# Coherent potential approximation for mass disorder

## Statement

**Premises.** A harmonic crystal has $N$ sites, all equivalent under its space group, and each site has cubic point symmetry. The force-constant matrix $\Phi$ is the same for every arrangement of atoms. Each site independently carries a defect atom of mass $M'$ with probability $c$, or a host atom of mass $M$ with probability $1-c$. The mass parameter is

$$\varepsilon = 1-\frac{M'}{M},\qquad \varepsilon<1 .$$

**Conventions.** The pure host has mode frequencies $w$ with density $\nu(w)$, normalised by $\int \nu(w)\,dw=1$. Displacements vary as $e^{-i\omega t}$, and a real frequency $\omega>0$ is understood as the limit $\omega+i0$. Angle brackets denote the average over site occupations.

**Result.** The averaged crystal is replaced by a periodic medium in which every site has the frequency-dependent complex mass $M[1-S(\omega)]$. If the average single-site $T$-matrix in this medium vanishes, then $S$ obeys the Taylor equation

$$\boxed{\,S-c\varepsilon=S(\varepsilon-S)\,\omega^2G\,},\qquad G=\int\frac{\nu(w)\,dw}{\omega^2(1-S)-w^2}. \tag{1}$$

The solution is taken with $\operatorname{Im}[\omega^2(1-S)]\ge 0$. It has these properties, where $G_0$ is $G$ at $S=0$:

- **Weak disorder:** $S=c\varepsilon+c(1-c)\varepsilon^2\omega^2G_0+O(\varepsilon^3)$. The first term is the virtual crystal, whose mass is the mean mass.
- **Dilute limit:** $S=\dfrac{c\,\varepsilon}{1-\varepsilon\omega^2G_0}+O(c^2)$. This agrees to first order in $c$ with the average $T$-matrix approximation (ATA).
- **Exchange symmetry:** the medium is unchanged when host and defect exchange their roles.

The two expansions hold at fixed $\omega$ in the upper half-plane, on the branch with $S\to0$. The second also requires $1-\varepsilon\omega^2G_0\neq0$.

## Proof of the Taylor equation

**Step 1: the perturbation.** Let $\varepsilon_l=\varepsilon$ on a defect site and $\varepsilon_l=0$ on a host site, and let $P_l$ project onto the three displacement components of site $l$. The Green functions $\mathcal G$ of the alloy and $\bar{\mathcal G}$ of the medium are defined by

$$\mathcal G^{-1}=M\omega^2\Big(1-\sum_l\varepsilon_lP_l\Big)-\Phi,\qquad \bar{\mathcal G}^{-1}=M\omega^2(1-S)-\Phi .$$

Their difference is a sum of site terms:

$$\mathcal G^{-1}=\bar{\mathcal G}^{-1}-\sum_lV_l,\qquad V_l=M\omega^2(\varepsilon_l-S)P_l .$$

**Step 2: the site element of the medium.** The host modes satisfy $\Phi e_j=Mw_j^2e_j$ with orthonormal $e_j$, so

$$\bar{\mathcal G}=\sum_j\frac{e_je_j^\dagger}{M[\omega^2(1-S)-w_j^2]} .$$

Cubic point symmetry makes the $3\times3$ block $P_l\bar{\mathcal G}P_l$ a multiple of the unit matrix. Equivalence of the sites makes this multiple the same everywhere. It therefore equals the trace of $\bar{\mathcal G}$ divided by $3N$:

$$P_l\bar{\mathcal G}P_l=\frac{1}{3N}\sum_j\frac{P_l}{M[\omega^2(1-S)-w_j^2]}=\frac{G}{M}P_l .$$

**Step 3: scattering by one site.** Define $T$ by $\mathcal G=\bar{\mathcal G}+\bar{\mathcal G}T\bar{\mathcal G}$. Then $T=\sum_lQ_l$, where

$$Q_l=V_l\Big(1+\bar{\mathcal G}\sum_mQ_m\Big).$$

Moving the term $m=l$ to the left and using Step 2 gives

$$Q_l=t_l\Big(1+\bar{\mathcal G}\sum_{m\ne l}Q_m\Big),\qquad t_l=\frac{M\omega^2(\varepsilon_l-S)}{1-\omega^2(\varepsilon_l-S)G}P_l .$$

**Step 4: the single-site condition.** Iteration yields

$$T=\sum_lt_l+\sum_{l}\sum_{m\ne l}t_l\bar{\mathcal G}t_m+\cdots,$$

where neighbouring factors belong to different sites. The medium is fixed by $\langle t_l\rangle=0$. Since occupations are independent, every product in which some site appears once then averages to zero. A surviving product must contain each of its sites at least twice, without equal neighbours. The shortest such sequence is $l,m,l,m$, so the average of $T$ vanishes through third order in $t$. The approximation sets the remaining average to zero as well, which gives $\langle\mathcal G\rangle=\bar{\mathcal G}$.

**Step 5: the algebra.** Division of $\langle t_l\rangle=0$ by $M\omega^2$ gives

$$-\frac{(1-c)S}{1+\omega^2SG}+\frac{c(\varepsilon-S)}{1-\omega^2(\varepsilon-S)G}=0 .$$

Multiplication by both denominators leads to

$$-(1-c)S+c(\varepsilon-S)+\big[(1-c)+c\big]S(\varepsilon-S)\omega^2G=0 .$$

The first two terms add up to $c\varepsilon-S$, which proves (1).

## Proof of the properties

**Weak disorder.** Write (1) as $F=S-c\varepsilon-S(\varepsilon-S)\omega^2G=0$. At $S=\varepsilon=0$ the derivative $\partial F/\partial S$ equals 1, so the implicit function theorem gives a branch analytic in $\varepsilon$. The right side of (1) is of second order, hence $S=c\varepsilon+O(\varepsilon^2)$. Inserting this into the right side gives $c\varepsilon(\varepsilon-c\varepsilon)\omega^2G_0$, the stated second-order term.

**Dilute limit.** At $S=c=0$ the derivative is $\partial F/\partial S=1-\varepsilon\omega^2G_0$, which is nonzero by premise. With $S=cs_1+O(c^2)$, the terms linear in $c$ give $s_1-\varepsilon=s_1\varepsilon\omega^2G_0$, and this is solved by the stated $s_1$.

The ATA equates the scattering of a medium site, seen from the pure host, with the average scattering of the atoms:

$$\frac{S_{\rm ATA}}{1-S_{\rm ATA}\,\omega^2G_0}=\frac{c\,\varepsilon}{1-\varepsilon\omega^2G_0}
\quad\Longrightarrow\quad
S_{\rm ATA}=\frac{c\,\varepsilon}{1-(1-c)\varepsilon\omega^2G_0}.$$

Its term linear in $c$ is again $cs_1$.

**Exchange symmetry.** Take $M'$ as the new host mass. Then $c'=1-c$ and $\varepsilon'=1-M/M'=-\varepsilon/(1-\varepsilon)$. The same medium requires $M'(1-S')=M(1-S)$, so

$$S'=\frac{S-\varepsilon}{1-\varepsilon}.$$

The site element $G/M$ of the medium is unchanged, which gives $G'=(1-\varepsilon)G$. Substitution yields

$$S'-c'\varepsilon'=\frac{S-c\varepsilon}{1-\varepsilon},\qquad
S'(\varepsilon'-S')\omega^2G'=\frac{S(\varepsilon-S)\omega^2G}{1-\varepsilon}.$$

Thus the primed equation holds whenever (1) holds.

## A model density that gives a cubic equation

Let the host have the model density

$$\nu(w)=\frac{16\,w^2\sqrt{w_m^2-w^2}}{\pi w_m^4},\qquad 0\le w\le w_m .$$

Put $y=\omega^2/w_m^2$, $\zeta=y(1-S)$, $g=w_m^2G$ and $t=w^2/w_m^2$. With $t=(1+\cos\theta)/2$ and $b=2\zeta-1$,

$$g=\frac8\pi\int_0^1\frac{\sqrt{t(1-t)}}{\zeta-t}\,dt=\frac4\pi\int_0^\pi\frac{\sin^2\theta}{b-\cos\theta}\,d\theta .$$

The integrand is decomposed by

$$\frac{\sin^2\theta}{b-\cos\theta}=b+\cos\theta-\frac{b^2-1}{b-\cos\theta}.$$

Since $\int_0^\pi d\theta/(b-\cos\theta)=\pi/\sqrt{b^2-1}$, where the root behaves as $b$ at large $|b|$,

$$g=4\left(b-\sqrt{b^2-1}\right),\qquad g^2-8(2\zeta-1)g+16=0 .$$

For $0<c<1$ and $\varepsilon\ne0$, neither $S=0$ nor $S=\varepsilon$ solves (1). Hence $g=(S-c\varepsilon)/[yS(\varepsilon-S)]$ may be inserted into the quadratic equation. After multiplication by $y^2S^2(\varepsilon-S)^2$ the fourth powers of $S$ cancel, leaving

$$p_3S^3+p_2S^2+p_1S+p_0=0,$$

with $q=1-(1-c)\varepsilon$ and

$$\begin{aligned}
p_3&=16y^2q-8y,\\
p_2&=1+8y\varepsilon(1+c)-16y^2\varepsilon(c+q),\\
p_1&=16y^2c\varepsilon^2-8yc\varepsilon^2-2c\varepsilon,\\
p_0&=c^2\varepsilon^2 .
\end{aligned}$$

If $r$ is a real root and the other two are $S_r\pm i\Gamma$ with $\Gamma>0$, the sum and product of the roots give

$$S_r=-\frac12\left(\frac{p_2}{p_3}+r\right),\qquad \Gamma=\sqrt{-\frac{p_0}{p_3r}-S_r^2}. \tag{2}$$

## Numerical illustration: a Si–Ge mass-disorder model

The model is a random Si$_{1-c}$Ge$_c$ crystal on the diamond lattice. Its sites are equivalent and have tetrahedral, hence cubic, point symmetry. Silicon is the host, and germanium changes the mass alone. The density is the model density above, with an assumed cutoff $\hbar w_m$ of 64 meV.

The given values are a germanium fraction of 0.25, atomic masses of 28.0855 amu for Si and 72.63 amu for Ge, and a phonon energy $\hbar\omega$ of 16 meV. They give $\varepsilon$ = −1.59 and $y$ = 0.0625.

The cubic equation has the real root $r$ = 1.69. For this root $\zeta$ is negative, and insertion into (1) would require $g$ = −6.04. But for $\zeta\le0$ the integral obeys

$$|g|\le\frac8\pi\int_0^1\sqrt{\frac{1-t}{t}}\,dt=4,$$

so this root belongs to the other branch of the quadratic equation and is discarded. Of the remaining pair, the condition $\operatorname{Im}[\omega^2(1-S)]\ge0$ selects $S=S_r-i\Gamma$. Equation (2) gives:

| Quantity | Value |
|---|---|
| $\operatorname{Re}S$ | −0.499 |
| $\operatorname{Im}S$ | −0.0891 |
| virtual-crystal value $c\varepsilon$ | −0.397 |

The real part of the effective mass is 1.50 times the silicon mass, against 1.40 times in the virtual crystal.

With increasing phonon energy, $\operatorname{Re}S$ first falls below the virtual-crystal value $c\varepsilon$ and then rises to near zero, while $-\operatorname{Im}S$ passes through a maximum during this rise. The curves show the complex root with $\operatorname{Im}S<0$ as a function of $\hbar\omega$, for the same two masses, a germanium fraction of 0.25 and a cutoff $\hbar w_m$ of 64 meV.

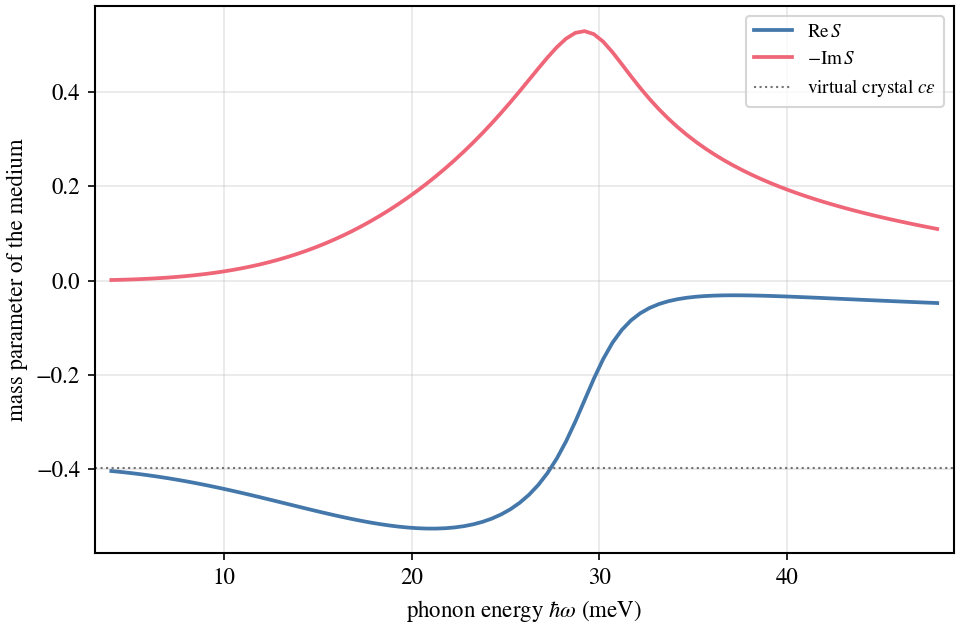

The imaginary part broadens the response. For a host mode of frequency $w$, the averaged Green function is $1/\{M[\omega^2(1-S)-w^2]\}$, so

$$-\operatorname{Im}\frac{1}{M[\omega^2(1-S)-w^2]}=\frac1M\,\frac{\omega^2\Gamma}{[\omega^2(1-S_r)-w^2]^2+\omega^4\Gamma^2}.$$

At fixed $\omega$ this is a Lorentzian in $w^2$, centred at $\omega^2(1-S_r)$ with half-width $\omega^2\Gamma$ at half maximum. In the model, an excitation at 16 meV therefore couples most strongly to host modes with $\hbar w$ = 19.6 meV. The half-width in $w^2$, divided by the central value of $w^2$, is $\Gamma/(1-S_r)$ = 0.0595.